# Effective number of coherent kernels from the pupil OTF

## Statement

An incoherent source illuminates a mask, and a pupil $P$ forms the image. Let $\lambda_1\ge\lambda_2\ge\dots\ge0$ be the eigenvalues of the transmission cross coefficient (TCC). Their participation number

$$K=\frac{\left(\sum_n\lambda_n\right)^2}{\sum_n\lambda_n^2}$$

is the effective number of coherent kernels. If $N$ eigenvalues are equal and the rest vanish, $K=N$.

**General result.** For a source of unit power,

$$\boxed{K=\frac{1}{\left\langle|O(\mathbf s-\mathbf s')|^2\right\rangle}}$$

where $O$ is the optical transfer function (OTF) of the pupil, normalised to $O(\mathbf 0)=1$. The average runs over two source points $\mathbf s,\mathbf s'$ drawn independently from the source distribution.

**Ideal pupil, disc source.** Let the pupil be a uniform disc of radius 1 and the source a uniform disc of radius $\sigma$, with $0<\sigma\le1$. Then

$$\frac1K=\int_0^2 2u\,H(u)\,H(\sigma u)^2\,du,\qquad H(v)=\frac2\pi\left[\arccos\frac v2-\frac v2\sqrt{1-\frac{v^2}{4}}\right],$$

and for small $\sigma$

$$\boxed{K=1+\frac{512}{45\pi^2}\,\sigma+O(\sigma^2)}$$

## Premises and conventions

1. Spatial frequencies and source coordinates are two-dimensional vectors in units of $\mathrm{NA}/\lambda$, where $\lambda$ without an index is the wavelength. Image positions $\mathbf x$, referred to the wafer scale, are in units of $\lambda/\mathrm{NA}$.
2. Imaging is scalar. Tilting the illumination shifts the mask spectrum $M$ in the pupil and leaves its shape unchanged (the Hopkins assumption). Source point $\mathbf s$ thus gives the field
$$E_{\mathbf s}(\mathbf x)=\int P(\mathbf f+\mathbf s)\,M(\mathbf f)\,e^{2\pi i\mathbf f\cdot\mathbf x}\,d^2f .$$
3. Different source points are mutually incoherent, so their intensities add with a weight $J(\mathbf s)\ge0$. Unit power means $\int J\,d^2s=1$. For a source made of discrete points, the integrals over $J$ are weighted sums.
4. $P$ and $M$ are square-integrable, and $A=\int|P|^2d^2f>0$. The pupil may carry a phase, that is, aberrations.
5. The OTF is the normalised autocorrelation of the pupil,
$$O(\mathbf d)=\frac1A\int P(\mathbf g+\mathbf d)\,P^*(\mathbf g)\,d^2g .$$

For the disc results the pupil is ideal: $P=1$ for $|\mathbf f|\le1$ and $P=0$ outside. This excludes aberrations and any amplitude variation across the pupil.

## Proof of the general result

**Step 1: the TCC and its kernels.** Adding the intensities $|E_{\mathbf s}|^2$ with weight $J$ gives

$$I(\mathbf x)=\iint T(\mathbf f,\mathbf f')\,M(\mathbf f)M^*(\mathbf f')\,e^{2\pi i(\mathbf f-\mathbf f')\cdot\mathbf x}\,d^2f\,d^2f',$$

$$T(\mathbf f,\mathbf f')=\int J(\mathbf s)\,P(\mathbf f+\mathbf s)\,P^*(\mathbf f'+\mathbf s)\,d^2s .$$

Regard $T$ as the kernel of an integral operator. Write $p_{\mathbf s}(\mathbf f)=P(\mathbf f+\mathbf s)$ and $\langle a,b\rangle=\int a^*b\,d^2f$. For any square-integrable $\varphi$,

$$\langle\varphi,T\varphi\rangle=\int J(\mathbf s)\,|\langle p_{\mathbf s},\varphi\rangle|^2\,d^2s\ \ge 0 ,$$

so $T$ is self-adjoint and non-negative.

**Step 2: the sum of the eigenvalues.** Take an orthonormal basis $e_n$. All terms are non-negative, so sum and integral may be exchanged, and Parseval's theorem gives

$$\sum_n\langle e_n,Te_n\rangle=\int J(\mathbf s)\sum_n|\langle e_n,p_{\mathbf s}\rangle|^2d^2s=\int J(\mathbf s)\,\|p_{\mathbf s}\|^2d^2s=A .$$

The last equality holds because a shift preserves the norm and $J$ has unit power. The trace is finite, hence $T$ is compact. It has orthonormal eigenfunctions $\phi_n$ with eigenvalues $\lambda_n\ge0$, and

$$\sum_n\lambda_n=A .$$

Inserting $T=\sum_n\lambda_n\phi_n(\mathbf f)\phi_n^*(\mathbf f')$ in the image formula gives a sum of coherent images,

$$I(\mathbf x)=\sum_n\lambda_n\left|\int\phi_n(\mathbf f)M(\mathbf f)e^{2\pi i\mathbf f\cdot\mathbf x}d^2f\right|^2 .$$

The $\phi_n$ are therefore the coherent kernels, written in the frequency domain, and $\lambda_n$ are their weights.

**Step 3: the sum of the squares.** For a self-adjoint operator with a square-integrable kernel, the sum of squared eigenvalues is the squared Hilbert–Schmidt norm:

$$\sum_n\lambda_n^2=\iint|T(\mathbf f,\mathbf f')|^2\,d^2f\,d^2f' .$$

Write $|T|^2=TT^*$, with source variable $\mathbf s$ in the first factor and $\mathbf s'$ in the second. The integrand is

$$J(\mathbf s)J(\mathbf s')\;\bigl[P(\mathbf f+\mathbf s)P^*(\mathbf f+\mathbf s')\bigr]\;\bigl[P^*(\mathbf f'+\mathbf s)P(\mathbf f'+\mathbf s')\bigr].$$

By the Cauchy–Schwarz inequality, the integral of the modulus of each bracket is at most $A$. The fourfold integral therefore converges absolutely, and the order of integration is free. Substituting $\mathbf g=\mathbf f+\mathbf s'$ in the first bracket gives

$$\int P(\mathbf f+\mathbf s)P^*(\mathbf f+\mathbf s')\,d^2f=\int P(\mathbf g+\mathbf s-\mathbf s')P^*(\mathbf g)\,d^2g=A\,O(\mathbf s-\mathbf s').$$

The second bracket gives the complex conjugate. Hence

$$\sum_n\lambda_n^2=A^2\iint J(\mathbf s)J(\mathbf s')\,|O(\mathbf s-\mathbf s')|^2\,d^2s\,d^2s'=A^2\left\langle|O(\mathbf s-\mathbf s')|^2\right\rangle .$$

**Step 4: the ratio.** Dividing $A^2$ by this sum cancels the pupil normalisation and gives $K=1/\langle|O|^2\rangle$. ∎

## Consequences of the general result

**Lower limit.** Cauchy–Schwarz gives $|O|\le1$, so $K\ge1$. A single source point has $\mathbf s=\mathbf s'$ and gives $K=1$.

**Two equal source points.** Let their separation be $\mathbf d$. Half of the ordered pairs coincide and half are separated by $\pm\mathbf d$. Since $|O(-\mathbf d)|=|O(\mathbf d)|$,

$$K=\frac{2}{1+|O(\mathbf d)|^2}.$$

Here $T$ has at most two non-zero eigenvalues. Their sum is $A$ and the sum of their squares is $A^2(1+|O|^2)/2$, so they are $A(1\pm|O(\mathbf d)|)/2$. The count rises from 1 for $|O|=1$ to 2 when the shifted pupils are orthogonal.

**Weight of the leading kernel.** Let $w_1=\lambda_1/\sum_n\lambda_n$. From $\lambda_1^2\le\sum_n\lambda_n^2\le\lambda_1\sum_n\lambda_n$ it follows that

$$\frac1K\le w_1\le\frac1{\sqrt K}.$$

**Aberrations.** Multiply the ideal pupil by a phase factor $e^{iW}$ with real $W$. The modulus of the autocorrelation integral is at most the integral of the modulus, which is the ideal autocorrelation. Thus $|O|$ does not increase at any separation, and a pure phase aberration cannot lower $K$ for a fixed source.

## Proof of the disc results

**Step 5: the OTF of the ideal pupil.** For a shift $v\le2$, $O$ is the overlap area of two unit discs with centres $v$ apart, divided by $\pi$. The common chord lies at distance $v/2$ from each centre and splits the overlap into two equal circular segments. Each has area $2\int_{v/2}^1\sqrt{1-t^2}\,dt$. Therefore

$$H(v)=\frac4\pi\int_{v/2}^1\sqrt{1-t^2}\,dt=\frac2\pi\left[\arccos\frac v2-\frac v2\sqrt{1-\frac{v^2}{4}}\right],$$

$$H(0)=1,\qquad H(2)=0,\qquad H'(v)=-\frac2\pi\sqrt{1-\frac{v^2}{4}} .$$

**Step 6: the distribution of separations.** The source density is $J=1/(\pi\sigma^2)$ on its disc. The density of $\mathbf q=\mathbf s-\mathbf s'$ is the autocorrelation of $J$, which is again an overlap of two equal discs, now of radius $\sigma$:

$$\frac{\pi\sigma^2H(q/\sigma)}{(\pi\sigma^2)^2}=\frac{H(q/\sigma)}{\pi\sigma^2}.$$

Multiply by the ring area $2\pi q\,dq$ and set $q=\sigma u$. For any function $g$ of the separation for which the integral converges,

$$\langle g(|\mathbf s-\mathbf s'|)\rangle=\int_0^2 2u\,H(u)\,g(\sigma u)\,du .$$

The choice $g=H^2$ gives the stated integral for $1/K$. The condition $\sigma\le1$ keeps $\sigma u\le2$, where the formula for $H$ applies.

**Step 7: moments of the separation.** Define $m_n=\int_0^2 2u^{n+1}H(u)\,du$, so that $\langle|\mathbf s-\mathbf s'|^n\rangle=m_n\sigma^n$. Integrate by parts. The boundary terms vanish because $H(2)=0$ and the power of $u$ vanishes at 0. With $u=2\sin\varphi$,

$$m_n=\frac{4}{\pi(n+2)}\int_0^2u^{n+2}\sqrt{1-\frac{u^2}{4}}\,du=\frac{2^{n+5}}{\pi(n+2)}\int_0^{\pi/2}\sin^{n+2}\varphi\,\cos^2\varphi\,d\varphi .$$

The angular integrals for $n=1,2,3$ are $2/15$, $\pi/32$ and $8/105$. Hence

$$m_1=\frac{128}{45\pi},\qquad m_2=1,\qquad m_3=\frac{2048}{525\pi}.$$

**Step 8: expansion of the OTF.** Integrating $H'$ from 0 gives

$$H(v)=1-\frac{2v}\pi+r(v),\qquad r(v)=\frac2\pi\int_0^v\left(1-\sqrt{1-\frac{t^2}4}\right)dt .$$

Because $1-t^2/4\le\sqrt{1-t^2/4}\le1$ for $0\le t\le2$,

$$0\le r(v)\le\frac2\pi\int_0^v\frac{t^2}{4}\,dt=\frac{v^3}{6\pi}.$$

The linear fall of $H$ is the origin of the linear term in $K$.

**Step 9: averaging.** Squaring gives

$$H(v)^2=1-\frac{4v}{\pi}+\frac{4v^2}{\pi^2}+r(v)\left[H(v)+1-\frac{2v}{\pi}\right].$$

Put $v=\sigma u$ and average with the moments:

$$\frac1K=1-a\sigma+\frac{4}{\pi^2}\sigma^2+\rho,\qquad a=\frac4\pi\,m_1=\frac{512}{45\pi^2},$$

where $\rho$ is the average of the term containing $r$. Take $\sigma\le\pi/4$. Then $v\le2\sigma\le\pi/2$, so both $H(v)$ and $1-2v/\pi$ lie between 0 and 1. Their sum lies between 0 and 2, and

$$0\le\rho\le\frac{m_3\sigma^3}{3\pi}=\frac{2048}{1575\,\pi^2}\,\sigma^3 .$$

**Step 10: inversion.** Since $\rho=O(\sigma^3)$, the geometric series $1/(1-y)=1+y+y^2+O(y^3)$ with $y=a\sigma-4\sigma^2/\pi^2-\rho$ gives

$$K=1+a\sigma+\left(a^2-\frac4{\pi^2}\right)\sigma^2+O(\sigma^3).$$

Its first two terms are the stated small-source formula. ∎

**Closed bounds.** The limits on $\rho$ also give, for $0<\sigma\le\pi/4$,

$$\frac{1}{1-a\sigma+\dfrac{4\sigma^2}{\pi^2}+\dfrac{2048\,\sigma^3}{1575\,\pi^2}}\ \le K\le\ \frac{1}{1-a\sigma+\dfrac{4\sigma^2}{\pi^2}} .$$

The right-hand denominator is the average of $(1-2\sigma u/\pi)^2$ over the separation distribution, so it is positive.

## Numerical illustration: ArF exposure with a small disc source

Take a disc source with $\sigma=$ 0.3, a numerical aperture of 0.93 and an assumed ArF wavelength of 193 nm. The pupil is the ideal scalar pupil of the premises.

The unit of length is $\lambda/\mathrm{NA}=$ 208 nm. In pupil units, the mean separation of two independent source points is $m_1\sigma=$ 0.272. Wavelength and numerical aperture set the physical scale of the kernels. They do not enter $K$ at fixed $\sigma$, because the integral for $1/K$ contains $\sigma$ alone.

The coefficient of the linear term is $a=$ 1.153. The formulas give:

| Evaluation | $K$ |
|---|---|
| First order, $1+a\sigma$ | 1.346 |
| Second order | 1.429 |
| Closed lower bound | 1.441 |
| Full integral | 1.445 |
| Closed upper bound | 1.448 |

The full integral lies between the closed bounds. The first-order value is 6.9% below it, and the second-order value is 1.1% below it.

The first-order line falls further and further below the full integral as the source grows, while the second-order curve follows it more closely. The figure shows $K$ against $\sigma$ for the ideal pupil and a uniform disc source, with the example's $\sigma=$ 0.3 marked by the vertical line.

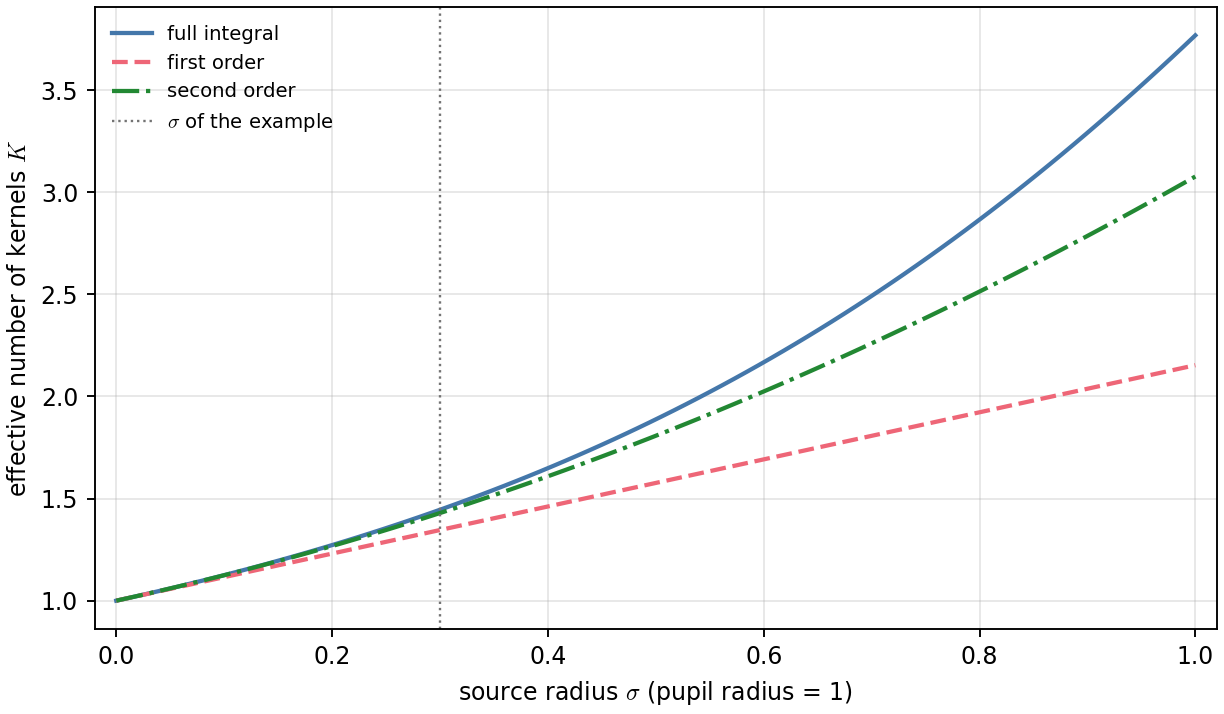

The leading kernel holds a share $w_1$ of the TCC trace between $1/K=$ 0.692 and $1/\sqrt K=$ 0.832. For this model the partially coherent system has an effective count of 1.45 coherent kernels.